# Appendix A. The symmetric reflectionless well with two prescribed levels

## A.1 Premises and statement of the result

A spinless, nonrelativistic particle of constant mass $m$ moves on the whole real line. Its potential energy $U(x)$ is real and tends to zero as $|x|\to\infty$. All energies are divided by $\hbar^2/2m$, so that $V=2mU/\hbar^2$ and the eigenvalue $E$ have the dimension of an inverse length squared. With a prime for $d/dx$, the stationary Schrödinger equation is

$$H\psi\equiv-\psi''+V(x)\psi=E\psi. \tag{A1}$$

A *bound state* is a nonzero square-integrable solution, and its eigenvalue is a *level*. A potential is *reflectionless* if, for every $k>0$, there is a solution with $E=k^2$ that behaves as $e^{ikx}$ for $x\to-\infty$ and as $T(k)e^{ikx}$ for $x\to+\infty$. A *single well* has one stationary point, a minimum. A *double well* has three stationary points, two minima and a maximum between them.

Two numbers $0<k_1<k_2$ are prescribed. We abbreviate $c_j=\cosh k_jx$ and $s_j=\sinh k_jx$, and put

$$a=k_2+k_1,\quad b=k_2-k_1,\quad D=k_2^2-k_1^2=ab,\quad S=k_2^2+k_1^2. \tag{A2}$$

The Wronskian of two functions is $\mathcal W(u,v)=uv'-u'v$, and the letter $W$ stands for

$$W=\mathcal W(c_1,s_2)=k_2c_1c_2-k_1s_1s_2. \tag{A3}$$

We shall prove that the even potential

$$V(x)=-2(k_2^2-k_1^2)\,\frac{k_2^2\cosh^2k_1x+k_1^2\sinh^2k_2x}{W^2} \tag{A4}$$

has the following properties.

1. It is smooth, negative and reflectionless, and it has exactly two levels, $-k_2^2$ and $-k_1^2$.
2. Its central value is $V(0)=-2(k_2^2-k_1^2)$.
3. It is a double well if and only if $k_2^2<3k_1^2$, and a single well otherwise.
4. For $k_1=1$ and $k_2=2$ it equals $-6\,\mathrm{sech}^2x$.

## A.2 A Darboux step adds one level

Let $H_{\rm old}$ have a smooth real potential $V_{\rm old}$. Let the *seed* $\varphi$ be a real solution of $H_{\rm old}\varphi=-\kappa^2\varphi$, with $\kappa>0$, that has no zeros. Its logarithmic derivative $f=\varphi'/\varphi$ is then smooth. Since $\varphi''/\varphi=f'+f^2$, it obeys the Riccati equation

$$f'+f^2=V_{\rm old}+\kappa^2. \tag{A5}$$

Define $A=d/dx-f$ and its formal adjoint $A^\dagger=-d/dx-f$. When the two products are multiplied out, the terms with a single $d/dx$ cancel:

$$A^\dagger A=-\frac{d^2}{dx^2}+f^2+f',\qquad AA^\dagger=-\frac{d^2}{dx^2}+f^2-f'. \tag{A6}$$

By (A5), the first product gives $H_{\rm old}=A^\dagger A-\kappa^2$. The second defines a new Hamiltonian $H_{\rm new}=AA^\dagger-\kappa^2$, whose potential is

$$V_{\rm new}=V_{\rm old}-2f'=V_{\rm old}-2(\ln|\varphi|)''. \tag{A7}$$

Grouping the factors of $AA^\dagger A$ and of $A^\dagger AA^\dagger$ in the two possible ways yields the intertwining relations

$$H_{\rm new}A=AH_{\rm old},\qquad H_{\rm old}A^\dagger=A^\dagger H_{\rm new}. \tag{A8}$$

Thus $A$ carries solutions of the old equation into solutions of the new one at the same energy, and $A^\dagger$ carries them back. This holds whether or not the solutions are square integrable.

**Lemma.** Suppose that $V_{\rm old}$ and $V_{\rm new}$ are bounded and that $f\to\pm\kappa$ as $x\to\pm\infty$. Then the levels of $H_{\rm new}$ are those of $H_{\rm old}$ together with one new level $-\kappa^2$, which lies below all the others.

*Proof.* The limits of $f$ make $|\varphi|$ grow exponentially at both ends, so $1/\varphi$ is square integrable and $\varphi$ is not. Direct differentiation gives $A^\dagger(1/\varphi)=0$. Hence $1/\varphi$ is a bound state of $H_{\rm new}$ with eigenvalue $-\kappa^2$.

Next consider a bound state of either Hamiltonian. The potential is bounded, so (A1) shows that the second derivative of the state is square integrable, and therefore its first derivative is too. The functions $f$ and $f'=(V_{\rm old}-V_{\rm new})/2$ are bounded. Applying $A$ or $A^\dagger$ to the state therefore gives a square-integrable function with a square-integrable derivative, and integration by parts leaves no boundary terms. For a bound state $\psi$ of $H_{\rm old}$, or $\chi$ of $H_{\rm new}$, with eigenvalue $E$, we obtain

$$\|A\psi\|^2=(E+\kappa^2)\|\psi\|^2,\qquad \|A^\dagger\chi\|^2=(E+\kappa^2)\|\chi\|^2, \tag{A9}$$

where $\|\psi\|^2=\int|\psi|^2dx$. The function $A\psi$ cannot vanish identically, because $\psi$ would then be a multiple of $\varphi$. Every old level thus lies above $-\kappa^2$ and, by (A8), is also a new level. Conversely, the second relation in (A9) shows that every level of $H_{\rm new}$ has $E\ge-\kappa^2$. If $E>-\kappa^2$, then $A^\dagger\chi$ is nonzero and is a bound state of $H_{\rm old}$ with the same eigenvalue. No level other than $-\kappa^2$ has been added. ∎

Each level is nondegenerate. Indeed, the Wronskian of two bound states with the same eigenvalue is constant by (A1). It is also integrable, being a difference of products of square-integrable functions. It must therefore vanish, and the two states are proportional.

## A.3 Two steps from the free particle

The free Hamiltonian has no bound states, since no nonzero solution of $-\psi''=E\psi$ is square integrable on the line. By the lemma each step inserts a new lowest level, so the shallower level $-k_1^2$ is inserted first.

The first seed is $\varphi_1=c_1$. It is even and positive, and its logarithmic derivative $f_1=k_1\tanh k_1x$ tends to $\pm k_1$. Equation (A7) gives the bounded potential

$$V_1=-2f_1'=-2k_1^2\,\mathrm{sech}^2k_1x. \tag{A10}$$

By the lemma it has the single level $-k_1^2$, with bound state $1/c_1$.

The second seed must solve the equation with potential $V_1$ at $E=-k_2^2$. By (A8), such solutions follow from applying $A_1=d/dx-f_1$ to the free solutions $c_2$ and $s_2$. Because $f_1$ is odd, $A_1$ reverses parity. The function $A_1c_2$ is odd and vanishes at the origin, so it is not an admissible seed. We take the even function

$$\varphi_2=A_1s_2=k_2c_2-k_1\frac{s_1s_2}{c_1}=\frac{W}{c_1}. \tag{A11}$$

The addition theorems give $2c_1c_2=\cosh ax+\cosh bx$ and $2s_1s_2=\cosh ax-\cosh bx$. Inserting them in (A3), we find

$$W=\tfrac12\,(b\cosh ax+a\cosh bx). \tag{A12}$$

Both coefficients are positive because $k_2>k_1>0$. Hence $W\ge W(0)=k_2$, and $\varphi_2$ has no zeros.

Write $w=W'/W$. The term in $\cosh ax$ dominates (A12) at large $|x|$, so $w\to\pm a$ as $x\to\pm\infty$. The logarithmic derivative of the second seed is $f_2=w-f_1$. It tends to $\pm(a-k_1)=\pm k_2$, as the lemma requires. The second step, made with $A_2=d/dx-f_2$, produces

$$V=V_1-2f_2'=-2w'=-2\,\frac{WW''-W'^2}{W^2}. \tag{A13}$$

To evaluate this expression, note that any two functions with $u''=k_1^2u$ and $v''=k_2^2v$ satisfy

$$\mathcal W(u,v)'=uv''-u''v=Duv. \tag{A14}$$

Applying this rule to $W$ and differentiating twice more gives

$$\begin{aligned}W'&=Dc_1s_2,\\ W''&=D(k_2c_1c_2+k_1s_1s_2),\\ W'''&=SW'+2Dk_1k_2s_1c_2.\end{aligned} \tag{A15}$$

The product $WW''$ has the form of a difference of squares. Using $c_j^2-s_j^2=1$, we obtain

$$\begin{aligned}WW''-W'^2&=D\left[k_2^2c_1^2c_2^2-k_1^2s_1^2s_2^2-(k_2^2-k_1^2)c_1^2s_2^2\right]\\ &=D\left[k_2^2c_1^2(c_2^2-s_2^2)+k_1^2s_2^2(c_1^2-s_1^2)\right]\\ &=DN,\qquad N\equiv k_2^2c_1^2+k_1^2s_2^2.\end{aligned} \tag{A16}$$

Equations (A13) and (A16) give $V=-2DN/W^2$, which is (A4). Both $N$ and $W$ are smooth, even and positive, so $V$ is smooth, even and negative. At large $|x|$ we have $N\sim\frac14k_1^2e^{2k_2|x|}$ and $W\sim\frac14be^{a|x|}$, where $\sim$ means that the ratio of the two sides tends to one. Therefore

$$V\sim-8k_1^2\,\frac ab\,e^{-2k_1|x|}. \tag{A17}$$

In particular $V$ is bounded, and the lemma applies to the second step. The levels are $-k_2^2$ and $-k_1^2$, and there are no others.

At the origin $N=k_2^2$ and $W=k_2$, so that

$$V(0)=-2D=-2(k_2^2-k_1^2). \tag{A18}$$

This proves property 2. The centre of the potential lies below the continuum threshold by twice the level spacing, whatever the mean of the two levels.

## A.4 Normalized bound states

The lemma gives the ground state as $1/\varphi_2=c_1/W$. The excited state is the image under $A_2$ of the bound state of $V_1$. Since $(1/c_1)'=-f_1/c_1$,

$$A_2\frac1{c_1}=-\frac{f_1+f_2}{c_1}=-\frac{w}{c_1}=-D\,\frac{s_2}{W}. \tag{A19}$$

To normalize the two states we introduce the Wronskians

$$Y_g=\mathcal W(c_1,c_2)=k_2c_1s_2-k_1s_1c_2,\qquad Y_e=\mathcal W(s_1,s_2)=k_2s_1c_2-k_1c_1s_2.$$

By (A14), $Y_g'=Dc_1c_2$ and $Y_e'=Ds_1s_2$. Multiplying out gives $c_2W-s_2Y_g=k_2c_1$ and $s_1W-c_1Y_e=k_1s_2$. The quotient rule then yields

$$\left(\frac{Y_g}{W}\right)'=Dk_2\frac{c_1^2}{W^2},\qquad\left(\frac{Y_e}{W}\right)'=Dk_1\frac{s_2^2}{W^2}. \tag{A20}$$

Both quotients are odd. Both tend to $1$ as $x\to+\infty$, because $Y_g$, $Y_e$ and $W$ share the leading term $\frac14be^{ax}$. Each right-hand side of (A20) therefore integrates to $2$ over the line, and the normalized states are

$$\psi_g=\sqrt{\frac{Dk_2}{2}}\;\frac{\cosh k_1x}{W},\qquad\psi_e=\sqrt{\frac{Dk_1}{2}}\;\frac{\sinh k_2x}{W}. \tag{A21}$$

The signs are chosen so that both are positive for $x>0$. The ground state $\psi_g$, at $-k_2^2$, is even and has no node. The excited state $\psi_e$, at $-k_1^2$, is odd and has one node. Comparison with (A4) expresses the potential through its own bound states:

$$V=-4\left(k_2\psi_g^2+k_1\psi_e^2\right). \tag{A22}$$

## A.5 Absence of reflection, and uniqueness

By (A8), the function $\psi_k=A_2A_1e^{ikx}$ solves (A1) with the potential (A4) at $E=k^2$. Carrying out the two differentiations gives

$$\psi_k=\left[(ik-f_1)(ik-f_2)-f_1'\right]e^{ikx}. \tag{A23}$$

At both ends $f_1'$ tends to zero. The bracket tends to $(ik+k_1)(ik+k_2)$ as $x\to-\infty$ and to $(ik-k_1)(ik-k_2)$ as $x\to+\infty$. Neither limit vanishes for real $k$, and no term in $e^{-ikx}$ appears. Dividing by the first limit, we find that the potential is reflectionless, with transmission amplitude

$$T(k)=\frac{(k+ik_1)(k+ik_2)}{(k-ik_1)(k-ik_2)}. \tag{A24}$$

For real $k$ the numerator and denominator are complex conjugates, so $|T|=1$. This completes the proof of property 1.

For uniqueness we use the Faddeev–Marchenko inverse scattering theory, which holds for real potentials with $\int(1+|x|)|V|\,dx<\infty$. It states that such a potential is determined by its reflection amplitude, its levels $-k_j^2$ and its norming constants $C_j^+$. Here $C_j^\pm$ is the limit of $e^{k_j|x|}|\psi_j|$ as $x\to\pm\infty$, and $\psi_j$ is the normalized bound state. It also states that $T$ is determined by the modulus of the reflection amplitude and the levels, and that the residue of $T$ at $k=ik_j$ has modulus $C_j^+C_j^-$.

Any reflectionless potential of this class with the two prescribed levels thus has the amplitude (A24). If the potential is even, its nondegenerate bound states have definite parity, so $C_j^+=C_j^-$. The residues of (A24) then fix the norming constants:

$$(C_j^\pm)^2=2k_j\,\frac ab,\qquad j=1,2. \tag{A25}$$

No free parameter remains. By (A17) the potential (A4) belongs to the class, so it is the unique even reflectionless potential in that class with these two levels.

## A.6 Single well or double well

Since $V$ is even, property 3 requires a count of the zeros of $V'$ on $x>0$. We obtain the count from a differential identity whose terms have definite signs.

From (A3) and (A15), $W''+DW=2Dk_2c_1c_2$ and $W''-DW=2Dk_1s_1s_2$. Their product can be written in terms of $W'$ and $W'''$:

$$W''^2-D^2W^2=4D^2k_1k_2c_1c_2s_1s_2=2W'(W'''-SW'). \tag{A26}$$

Divide by $W^2$ and substitute $W''/W=w'+w^2$ and $W'''/W=w''+3ww'+w^3$. After collecting terms, this gives

$$2ww''=w'^2-4w^2w'-w^4+2Sw^2-D^2. \tag{A27}$$

Differentiate once more. The term $2w'w''$ appears on both sides and cancels, and every remaining term contains a factor $w$. By (A15), $w\ne0$ for $x\ne0$, so we may divide by $2w$:

$$w'''+2ww''=2w'\left(S-w^2-2w'\right). \tag{A28}$$

By continuity the equation also holds at the origin. Now multiply by $-2W^2$ and use $V=-2w'$. The left side becomes $W^2(V''+2wV')$, which is the derivative of $W^2V'$. Hence

$$Q'=2VG,\qquad Q\equiv W^2V',\qquad G\equiv SW^2+W'^2-2WW''. \tag{A29}$$

In the derivative of $G$ the terms in $W'W''$ cancel, leaving $G'=2W(SW'-W''')$. With (A15), and with $W(0)=k_2$, $W'(0)=0$ and $W''(0)=Dk_2$, we find

$$G'=-4Dk_1k_2Ws_1c_2,\qquad G(0)=k_2^2\left(3k_1^2-k_2^2\right). \tag{A30}$$

Three facts now settle the shape. First, $G$ is strictly decreasing on $x>0$, by (A30). Second, $Q'$ has the sign opposite to that of $G$, because $V<0$. Third, $Q$ has the sign of $V'$, and $Q(0)=0$ because $V$ is even.

**Case $k_2^2\ge3k_1^2$.** Here $G(0)\le0$, so $G<0$ for all $x>0$. Then $Q$ increases strictly from zero, and $V'>0$ for all $x>0$. The origin is the sole stationary point and is a minimum. The potential is a single well.

**Case $k_2^2<3k_1^2$.** Here $G(0)>0$, so $Q$ is negative just to the right of the origin, and $V$ falls below $V(0)$. Since $V$ is negative and tends to zero at infinity, $V'$ must be positive somewhere farther out. For this to happen $Q'$ must become positive, so $G$ must change sign. Being strictly decreasing, $G$ does so at exactly one point $x_1>0$. Thus $Q$ decreases from zero on $0<x<x_1$ and increases strictly for $x>x_1$. It therefore has exactly one positive zero $x_m$, where it passes from negative to positive. The potential has minima at $\pm x_m$, a maximum at the origin and no other stationary point. It is a double well.

The two cases prove property 3. At the origin, (A29) and (A30) also give the curvature

$$V''(0)=-4D\left(3k_1^2-k_2^2\right), \tag{A31}$$

which changes sign at the boundary between the cases.

The position $x$, in units of $1/k_1$, runs along the horizontal axis of the figure, which shows the potential (A4) at fixed $k_1$ for five values of $k_2^2/k_1^2$. As this ratio grows, the central value $-2D$ falls and the two minima approach each other, until they merge into one flat minimum at $k_2^2=3k_1^2$. The curve for $k_2^2=4k_1^2$ lies beyond this boundary and is the single well of property 4.

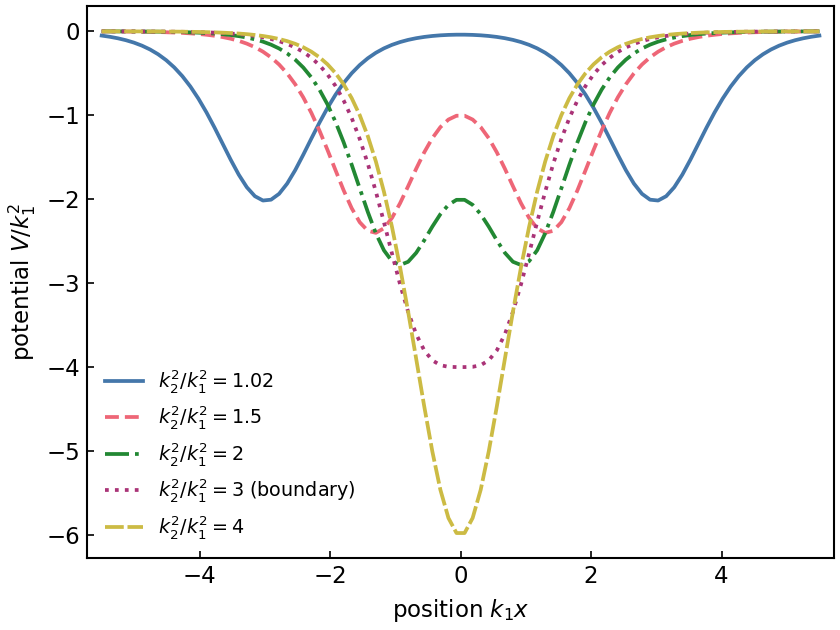

The minima follow from setting the derivative of $N/W^2$ to zero, that is, from $N'W=2NW'$. With $N'=2k_1k_2(k_2c_1s_1+k_1s_2c_2)$, the position $x_m$ is the unique positive root of

$$k_1k_2\,(k_2c_1s_1+k_1s_2c_2)\,W=Dc_1s_2\left(k_2^2c_1^2+k_1^2s_2^2\right). \tag{A32}$$

## A.7 Two special cases

**The levels $-4$ and $-1$.** Choose the unit of length so that $k_1=1$, and let $k_2=2$. Then $a=3$ and $b=1$. Equation (A12) and the triple-angle formula give

$$W=\tfrac12(\cosh3x+3\cosh x)=2\cosh^3x.$$

Hence $w=3\tanh x$, and (A13) gives $V=-6\,\mathrm{sech}^2x$. This proves property 4. The central value $-6$ agrees with (A18), and the single minimum agrees with property 3, since $k_2^2=4>3k_1^2$.

**Nearly degenerate levels.** Let $b\to0$ at fixed $a$, and define

$$x_0=\frac1a\ln\frac{2a}{b}. \tag{A33}$$

With $x=x_0+y$, equation (A12) becomes

$$\frac{2W}{a}=e^{ay}+\cosh b(x_0+y)+\left(\frac{b}{2a}\right)^2e^{-ay}. \tag{A34}$$

Because $bx_0\to0$, the right side tends to $1+e^{ay}$. The convergence is uniform on bounded intervals of $y$, and the same is true of each derivative. Writing $\bar k=a/2$ for the mean of $k_1$ and $k_2$, we find from (A13)

$$V(x_0+y)\to-2\,\frac{d^2}{dy^2}\ln\left(1+e^{ay}\right)=-2\bar k^2\,\mathrm{sech}^2\bar ky. \tag{A35}$$

The potential thus separates into two copies of the one-level well (A10), centred at $\pm x_0$. The limiting well has a strict minimum at $y=0$, and $V$ has just one minimum on $x>0$, so $x_m-x_0\to0$. Solving (A33) for $b$ gives the level spacing as

$$D=8\bar k^2e^{-2\bar kx_0}. \tag{A36}$$

At fixed $\bar k$, the spacing decreases exponentially with the distance $2x_0$ between the limiting wells.

## A.8 Physical units and two-level motion

Let the physical levels be $-B-\Delta/2$ and $-B+\Delta/2$. Here $B$ is the mean binding energy and $\Delta$ is the splitting, with $0<\Delta<2B$. Then

$$k_1=\frac{\sqrt{2m(B-\Delta/2)}}{\hbar},\qquad k_2=\frac{\sqrt{2m(B+\Delta/2)}}{\hbar}. \tag{A37}$$

Since $\hbar^2D/2m=\Delta$, properties 2 and 3 take the form

$$U(0)=-2\Delta,\qquad\text{double well}\iff\Delta<B. \tag{A38}$$

In the double well, $U(0)$ is the top of the barrier. The ground level lies below it when $B+\Delta/2>2\Delta$, that is, for $\Delta<2B/3$. Both levels lie below it when $B-\Delta/2>2\Delta$, that is, for $\Delta<2B/5$.

Define the orthonormal combinations $\psi_R=(\psi_g+\psi_e)/\sqrt2$ and $\psi_L=(\psi_g-\psi_e)/\sqrt2$, which are mirror images of each other. In this basis the physical Hamiltonian has diagonal elements $-B$ and off-diagonal elements $-\Delta/2$. A particle prepared in $\psi_R$ at $t=0$ has the probability density

$$\rho(x,t)=\tfrac12\left(\psi_g^2+\psi_e^2\right)+\psi_g\psi_e\cos(\Delta\,t/\hbar).$$

By (A21) and (A15), the interference term is a total derivative:

$$\psi_g\psi_e=\frac{\sqrt{k_1k_2}}{2}\,\frac{W'}{W^2}=-\frac{\sqrt{k_1k_2}}{2}\left(\frac1W\right)'. \tag{A39}$$

Its integral over $x>0$ is $\sqrt{k_1k_2}/2W(0)=\frac12\sqrt{k_1/k_2}$. The first term of $\rho$ is even and contributes $\frac12$. The probability of finding the particle on the right is therefore

$$p_R(t)=\frac12\left[1+\sqrt{\frac{k_1}{k_2}}\,\cos\frac{\Delta\,t}{\hbar}\right]. \tag{A40}$$

The mean position is $d\cos(\Delta\,t/\hbar)$, where $d$ is the matrix element of $x$ between the two levels. Integrating (A39) by parts, with $x/W\to0$ at both ends, gives

$$d=\int_{-\infty}^{\infty}x\,\psi_g\psi_e\,dx=\frac{\sqrt{k_1k_2}}{2}\int_{-\infty}^{\infty}\frac{dx}{W}. \tag{A41}$$

## A.9 Numerical illustration: a model Si/SiGe charge qubit

We model a Si/SiGe double-dot charge qubit at zero detuning as one electron moving along the axis through the two dots, in the potential (A4). The model has one parabolic band, its transverse motion is taken to separate, and it contains no spin or valley coupling. Energies are measured from the threshold for free motion along the axis.

The prescribed splitting is $\Delta$ = 20 μeV. We assume an effective mass of 0.2 times the free-electron mass and a mean binding energy $B$ = 1 meV. These two values are assumed parameters, so the results below belong to the model and are not properties of the material.

Equation (A37) gives $k_1$ = 0.07209 nm⁻¹ and $k_2$ = 0.07281 nm⁻¹. The ratio $k_2^2/k_1^2$ is 1.020, which is below 3, so the potential is a double well. The stronger condition $\Delta<2B/5$ also holds, so both levels lie below the top of the barrier. Solving (A32) numerically for $x_m$ and evaluating the integral in (A41) gives the following design.

| Quantity | Obtained from | Value |
|---|---|---|
| Ground level | $-B-\Delta/2$ | −1.01 meV |
| Excited level | $-B+\Delta/2$ | -0.99 meV |
| Top of the barrier, $U(0)$ | (A38) | −40 μeV |
| Bottom of each dot, $U(\pm x_m)$ | (A4), (A32) | −2.000 meV |
| Barrier height | $U(0)-U(x_m)$ | 1.960 meV |
| Distance between the minima, $2x_m$ | (A32) | 82.7 nm |
| Distance between the limiting wells, $2x_0$ | (A33) | 82.7 nm |
| Position matrix element, $d$ | (A41) | 41.3 nm |

The distances $2x_m$ and $2x_0$ agree to better than one part in a thousand. At fixed $B$ and $\Delta$, both $k_1$ and $k_2$ are proportional to $\sqrt m$. By (A4), a different assumed mass would therefore leave every energy in the table unchanged and would scale every length as $m^{-1/2}$.

The off-diagonal element between $\psi_R$ and $\psi_L$ has magnitude $\Delta/2$ = 10 μeV. By (A40), an electron prepared in $\psi_R$ is found on the right with probability 0.9975, and its charge oscillates at the frequency $\Delta/2\pi\hbar$ = 4.84 GHz. After half a period, $\pi\hbar/\Delta$ = 103 ps, it is found on the left with the same probability. The model has no third bound level, and its continuum begins 0.99 meV above the upper qubit level, a distance of 49.5 times the qubit splitting.